# Appendix: Hole mass of a two-dimensional channel from its quantum capacitance

## 1. Forward model

The channel is a model of the holes in monolayer WSe$_2$, defined by the following premises. The holes are independent fermions in equilibrium at temperature $T$, in rigid, isotropic, parabolic bands. There are $g_v=2$ equivalent valleys. In each valley a spin splitting $\Delta$ separates two subbands, so the subband at the valence-band edge has $g_s=1$. The split-off subband is taken as empty until Section 6, which bounds its effect. The hole energy $E$ and the hole chemical potential $\mu$ are measured from the band edge into the band, $q>0$ is the elementary charge, and capacitances are per unit area.

With $E=\hbar^2k^2/2m$, the number of states per area below $E$ is $g_sg_vk^2/4\pi$. Its derivative with respect to $E$ is the constant density of states

$$D=\frac{g_sg_v\,m}{2\pi\hbar^2}.\tag{1}$$

The sheet density of holes is then

$$n=\int_0^\infty\frac{D\,dE}{1+e^{(E-\mu)/k_BT}}=Dk_BT\,\ln\!\left(1+e^{\mu/k_BT}\right).\tag{2}$$

The quantum capacitance is defined as $C_q=q^2\,\partial n/\partial\mu$, which gives $C_q=q^2D/(1+e^{-\mu/k_BT})$. With $x=n/(Dk_BT)$, Eq. (2) reads $e^{\mu/k_BT}=e^x-1$, and eliminating $\mu$ yields

$$C_q=q^2D\left[1-\exp\!\left(-\frac{n}{Dk_BT}\right)\right].\tag{3}$$

In the dilute limit $x\ll1$ this tends to $q^2n/k_BT$, which contains no mass. In the degenerate limit $x\gg1$ it tends to $q^2D$.

The channel is connected to a grounded contact and faces a metal gate across an insulator of constant geometric capacitance $C_g$. There are no traps and no stray capacitance. Up to a constant, the gate voltage is $V_G=-(qn/C_g+\mu/q)$. The gate capacitance $C=-q\,dn/dV_G$ therefore obeys $1/C=1/C_g+1/C_q$. In terms of the inverse capacitance $S=1/C$,

$$S=s+b\,h(x),\qquad h(x)=\frac{1}{1-e^{-x}},\qquad x=\frac{nb}{A},\tag{4}$$

where

$$s=\frac{1}{C_g},\qquad b=\frac{1}{q^2D},\qquad A=\frac{k_BT}{q^2}.$$

The inverse problem is to find $s$ and $b$, and from them $C_g$ and $m$, given readings of $C$ at known $n$.

## 2. Data

The readings below were made for this exercise and rounded as data are. The parameters inferred from them belong to the model and are not measured properties of WSe$_2$. The temperature is 300 K. Each capacitance is assigned an independent error of zero mean and standard deviation $\sigma_C$ = 0.002 µF/cm², rounding included. The densities carry no random error.

| $i$ | $n_i$ (cm⁻²) | $C_i$ (µF/cm²) |
|---|---|---|
| 1 | 5.0 × 10¹¹ | 1.487 |
| 2 | 1.0 × 10¹² | 1.952 |
| 3 | 2.0 × 10¹² | 2.318 |
| 4 | 4.0 × 10¹² | 2.546 |
| 5 | 8.0 × 10¹² | 2.672 |
| 6 | 1.6 × 10¹³ | 2.717 |

Errors are propagated to first order throughout, and each quoted uncertainty is one standard deviation. Since $\delta S=-\delta C/C^2$, the value $S_i=1/C_i$ has the standard deviation $\sigma_i=\sigma_C/C_i^2$.

## 3. Inversion from two readings

For small $x$, $h=1/x+1/2+x/12+O(x^3)$, so that

$$S=\frac{A}{n}+\left(s+\frac b2\right)+\frac{b^2n}{12A}+O(n^3).\tag{5}$$

The first term is fixed by the temperature, and the second mixes the two unknowns. For large $x$, $S$ tends to $s+b$, which again mixes them. Each of the two limiting constants, $s+b/2$ and $s+b$, thus fixes one combination of $s$ and $b$, and their difference is $b/2$.

The plot below shows $S-A/n$, the inverse capacitance less its mass-free term, for the six readings and for Eq. (4) at $T$ = 300 K with the values $s$ = 0.333 cm²/µF and $b$ = 0.0337 cm²/µF fitted in Section 4. The curve rises from $s+b/2$ to $s+b$ as the holes become degenerate; $C_g$ only shifts it vertically, so the mass is contained in the height and position of this step. The readings cover about half of the rise.

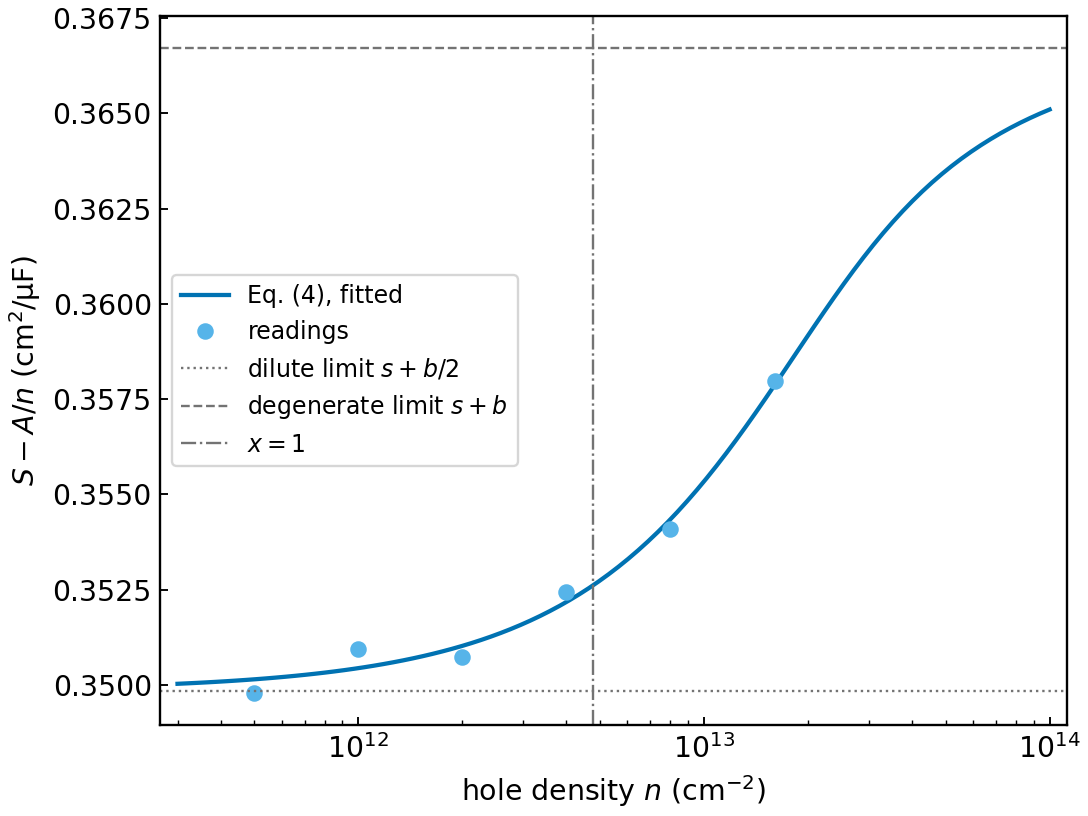

Two readings at densities $n$ and $2n$ suffice in principle. Their difference is free of $s$, and $h(x)-h(2x)=1/(2\sinh x)$. Hence

$$y\equiv\frac{2n}{A}\,\bigl[S(n)-S(2n)\bigr]=\frac{x}{\sinh x}.\tag{6}$$

The left side is known from the data. The right side falls monotonically from 1 to 0, because its logarithmic derivative with respect to $\ln x$ is $1-x\coth x<0$. There is consequently one solution $x>0$ if $0<y<1$ and none otherwise. The solution gives $D=n/(xk_BT)$.

At fixed $n$ and $T$, both $b$ and $x$ are proportional to $1/D$. The difference $S(n)-S(2n)=b/(2\sinh x)$ then changes with $\ln D$ at the rate $b\,(x\coth x-1)/(2\sinh x)$. For neighbouring readings $i$ and $i+1$ this gives

$$\frac{\sigma_m}{m}=G(x)\,\frac{\sqrt{\sigma_i^2+\sigma_{i+1}^2}}{b},\qquad G(x)=\frac{2\sinh x}{x\coth x-1}.\tag{7}$$

The factor $G$ diverges as $6/x$ in the dilute limit and as $e^x/x$ in the degenerate limit. Its minimum is 6.46, at $x$ = 1.61, which is the best position of a pair for fixed errors in $S$.

Readings 5 and 6 give $y$ = 0.615 ± 0.039, so $x$ = 1.79 and $m/m_e$ = 0.414 ± 0.029, with $m_e$ the free-electron mass. Readings 2 and 3 give $y$ = 1.003 ± 0.008. This exceeds 1 by less than its uncertainty, so that dilute pair is compatible with the model and yet yields no mass.

## 4. Least-squares solution and random errors

To use all six readings, minimise $\chi^2=\sum_iw_i\,[S_i-s-b\,h(x_i)]^2$ with weights $w_i=1/\sigma_i^2$. For any two sets of values $f_i$ and $f'_i$, define

$$W=\sum_iw_i,\qquad \bar f=\frac1W\sum_iw_if_i,\qquad \langle f,f'\rangle=\sum_iw_i\,(f_i-\bar f)(f'_i-\bar f').$$

Differentiating Eq. (4) at fixed $n$ gives the sensitivities

$$\frac{\partial S}{\partial\ln D}=-b\,u(x),\qquad \frac{\partial S}{\partial\ln A}=b\,v(x),\tag{8}$$

$$v(x)=\frac{x}{4\sinh^2(x/2)},\qquad u(x)=h(x)-v(x).$$

The function $u$ rises monotonically from $1/2$ at $x\to0$ to 1 at $x\to\infty$, since

$$\frac{du}{dx}=\frac{(x/2)\coth(x/2)-1}{2\sinh^2(x/2)}>0.$$

Hold $A$ at the value set by the stated temperature, and let $R_i=S_i-b\,h(x_i)$. For a given $b$ the best offset is $s=\bar R$, which leaves $\chi^2=\langle R,R\rangle$. Because $\partial R_i/\partial\ln D=b\,u_i$, the minimum satisfies

$$\langle u,R\rangle=0,\tag{9}$$

a single equation for $D$. Its solution is $q^2D$ = 29.7 µF/cm², with the crossover density $Dk_BT$ = 4.78 × 10¹² cm⁻². The minimum value of $\chi^2$ is 3.4 for four degrees of freedom. The table lists the fitted quantities and the residuals in units of $\sigma_i$.

| $i$ | $x_i$ | $C_q/q^2D$ | $u_i$ | $v_i$ | $(R_i-s)/\sigma_i$ |
|---|---|---|---|---|---|
| 1 | 0.104 | 0.099 | 0.517 | 9.561 | -0.40 |
| 2 | 0.209 | 0.189 | 0.535 | 4.767 | 0.95 |
| 3 | 0.418 | 0.342 | 0.569 | 2.358 | -0.79 |
| 4 | 0.836 | 0.567 | 0.636 | 1.129 | 0.84 |
| 5 | 1.672 | 0.812 | 0.755 | 0.476 | -0.94 |
| 6 | 3.344 | 0.965 | 0.910 | 0.127 | 0.39 |

To carry errors through, perturb an error-free data set by $\delta S_i$. For such a set all $R_i$ are equal, so the variation of $u$ drops out of Eq. (9). With $\delta R_i=\delta S_i+b\,u_i\,\delta\ln D$, what remains is

$$\delta\ln D=-\frac{\langle u,\delta S\rangle}{b\,\langle u,u\rangle},\qquad \delta s=\overline{\delta S}+b\,\bar u\,\delta\ln D.\tag{10}$$

For independent errors of variance $1/w_i$, the sum $\langle u,\delta S\rangle=\sum_iw_i(u_i-\bar u)\,\delta S_i$ has variance $\langle u,u\rangle$. The mean $\overline{\delta S}$ has variance $1/W$. The two are uncorrelated because $\sum_iw_i(u_i-\bar u)=0$. Therefore

$$\sigma_{\ln D}=\frac{1}{b\sqrt{\langle u,u\rangle}},\qquad \sigma_s^2=\frac1W+b^2\bar u^2\sigma_{\ln D}^2,\qquad \rho=\frac{b\,\bar u\,\sigma_{\ln D}}{\sigma_s},\tag{11}$$

where $\rho$ is the correlation coefficient of $s$ and $\ln D$. By Eq. (1), $\sigma_m/m=\sigma_{\ln D}$, and $\sigma_{C_g}=C_g^2\sigma_s$. The inferred parameters are

- $m/m_e$ = 0.443 ± 0.014, a relative uncertainty of 3.1 %;
- $C_g$ = 3.003 ± 0.007 µF/cm².

The correlation is $\rho$ = 0.983, so an overestimate of the mass tends to accompany an underestimate of $C_g$. If $C_g$ were known independently, the same argument without the subtraction of means would give $\sigma_{\ln D}=1/(b\sqrt{\sum_iw_iu_i^2})$, or 0.58 %.

With $C_g$ unknown, the information on the mass lies in the spread of the $u_i$. They are confined to an interval of width $1/2$, so their weighted variance $\langle u,u\rangle/W$ is below $1/16$. No choice of densities with the same total weight can then reduce $\sigma_{\ln D}$ below $4/(b\sqrt W)$, which is 1.7 %.

## 5. Calibration errors

Suppose that the capacitance readings are $1+\gamma$ times the true values, the stated densities are $1+\nu$ times the true ones, and the true temperature is $1+\theta$ times the stated one. Substitution shows that the readings still follow Eq. (4) as a function of the stated density, with the apparent parameters

$$s'=\frac{s}{1+\gamma},\qquad b'=\frac{b}{1+\gamma},\qquad A'=A\,\frac{(1+\nu)(1+\theta)}{1+\gamma}.\tag{12}$$

Here $A$ is the value at the stated temperature. By Eq. (8), the first-order change in the data is $\delta S_i=-s\gamma-b\,u_i\gamma+b\,v_i(\nu+\theta-\gamma)$. A constant drops out of the bracket in Eq. (10), so a fit with $A$ held fixed errs by

$$\frac{\delta m}{m}=\gamma+K\,(\nu+\theta-\gamma),\qquad K=-\frac{\langle u,v\rangle}{\langle u,u\rangle}.\tag{13}$$

For these data $K$ = 9.56. A channel warmer than stated by 1 K raises the inferred mass by 3.2 %. A capacitance gain too high by 0.5 % lowers it by 4.3 %. If the densities share the gain error of the capacitances, $\nu=\gamma$, these two contributions to the amplified term cancel.

Equation (12) also shows how to remove the amplified term. If $A$ is fitted as a third parameter, it absorbs $\nu$ and $\theta$, and the inferred mass is $1+\gamma$ times the true one. For a trial crossover density $n_0=A/b$, the values $h_i=h(n_i/n_0)$ are fixed and the model is linear in $s$ and $b$. Linear regression gives

$$b=\frac{\langle h,S\rangle}{\langle h,h\rangle},\qquad s=\bar S-b\,\bar h,\qquad \chi^2(n_0)=\langle S,S\rangle-\frac{\langle h,S\rangle^2}{\langle h,h\rangle},\tag{14}$$

and the last expression is minimised over $n_0$.

After $s$ is eliminated, the normal matrix for $(\ln D,\ln A)$ is

$$b^2\begin{pmatrix}\langle u,u\rangle&-\langle u,v\rangle\\-\langle u,v\rangle&\langle v,v\rangle\end{pmatrix}.$$

Its inverse is the covariance matrix. With $r^2=\langle u,v\rangle^2/(\langle u,u\rangle\langle v,v\rangle)$, and a tilde marking the three-parameter fit,

$$\tilde\sigma_{\ln D}=\frac{\sigma_{\ln D}}{\sqrt{1-r^2}},\qquad \tilde\sigma_{\ln A}=\frac{1}{b\sqrt{\langle v,v\rangle(1-r^2)}}.\tag{15}$$

These errors are evaluated at the solution of Eq. (9), where $r^2$ = 0.516. The three-parameter fit gives $m/m_e$ = 0.441 ± 0.020 and $C_g$ = 3.004 µF/cm². Its apparent temperature $q^2A/k_B$ is 300.1 ± 1.0 K, which agrees with the stated temperature within the uncertainty.

The choice between the two fits follows from the identity $\tilde\sigma_{\ln D}^2=\sigma_{\ln D}^2+K^2\tilde\sigma_{\ln A}^2$, a consequence of Eqs. (13) and (15). Let $\gamma=0$, and let $\nu+\theta$ have zero mean and standard deviation $\sigma_{\rm cal}$, independent of the reading errors. The two-parameter fit then has the total variance $\sigma_{\ln D}^2+K^2\sigma_{\rm cal}^2$. It is the more precise of the two when $\sigma_{\rm cal}<\tilde\sigma_{\ln A}$, that is, when density scale and temperature are jointly known to better than 0.33 %.

## 6. Spin splitting and degeneracy

Now include the split-off subband, with the same mass assumed, so that each spin pair has the density of states $D$. Put $z=e^{\mu/k_BT}$ and $\epsilon=e^{-\Delta/k_BT}$, and keep $x=n/(Dk_BT)$ with $n$ the total density. Adding a second term to Eq. (2) gives $e^x=(1+z)(1+\epsilon z)$, and

$$\frac{C_q}{q^2D}=\frac{z}{1+z}+\frac{\epsilon z}{1+\epsilon z}=1-e^{-x}+\epsilon z^2e^{-x}.\tag{16}$$

Since $z<e^x-1$, the last term raises $C_q$ above Eq. (3) by a fraction smaller than $\epsilon(e^x-1)$. Multiplying this fraction by $b\,h(x)$ bounds the change of the inverse capacitance at fixed density:

$$|\delta S|<b\,e^{\,x-\Delta/k_BT}.\tag{17}$$

Relative to $\sigma_i$, the bound is largest for reading 6, which has the largest $x_i$ and the smallest $\sigma_i$. For an assumed splitting of 0.4 eV it is 6.7 × 10⁻⁴ times $\sigma_6$. It equals $\sigma_6$ at $\Delta=k_BT\,[x_6+\ln(b/\sigma_6)]$ = 0.21 eV. Any larger splitting moves each reading by less than its standard deviation, so Eq. (3) describes the data equally well throughout that range, to within the reading errors.

At $\Delta=0$, Eq. (16) reduces to Eq. (3) with $D$ replaced by $2D$. An unsplit band with $g_s=2$ and half the mass thus produces the same curve as the fully split band. What the fit determines is the product $g_sg_vm$ = 0.886 $m_e$. The mass follows from it through the premise $g_sg_v=2$.

## 7. Comparison with the generating values

The readings were made from Eq. (4) with the assumed model values $m$ = 0.45 $m_e$ and $C_g$ = 3.0 µF/cm², each reading being displaced by less than $\sigma_C$. The two-parameter fit recovers both values within one standard deviation, and the three-parameter fit recovers the mass within its larger standard deviation.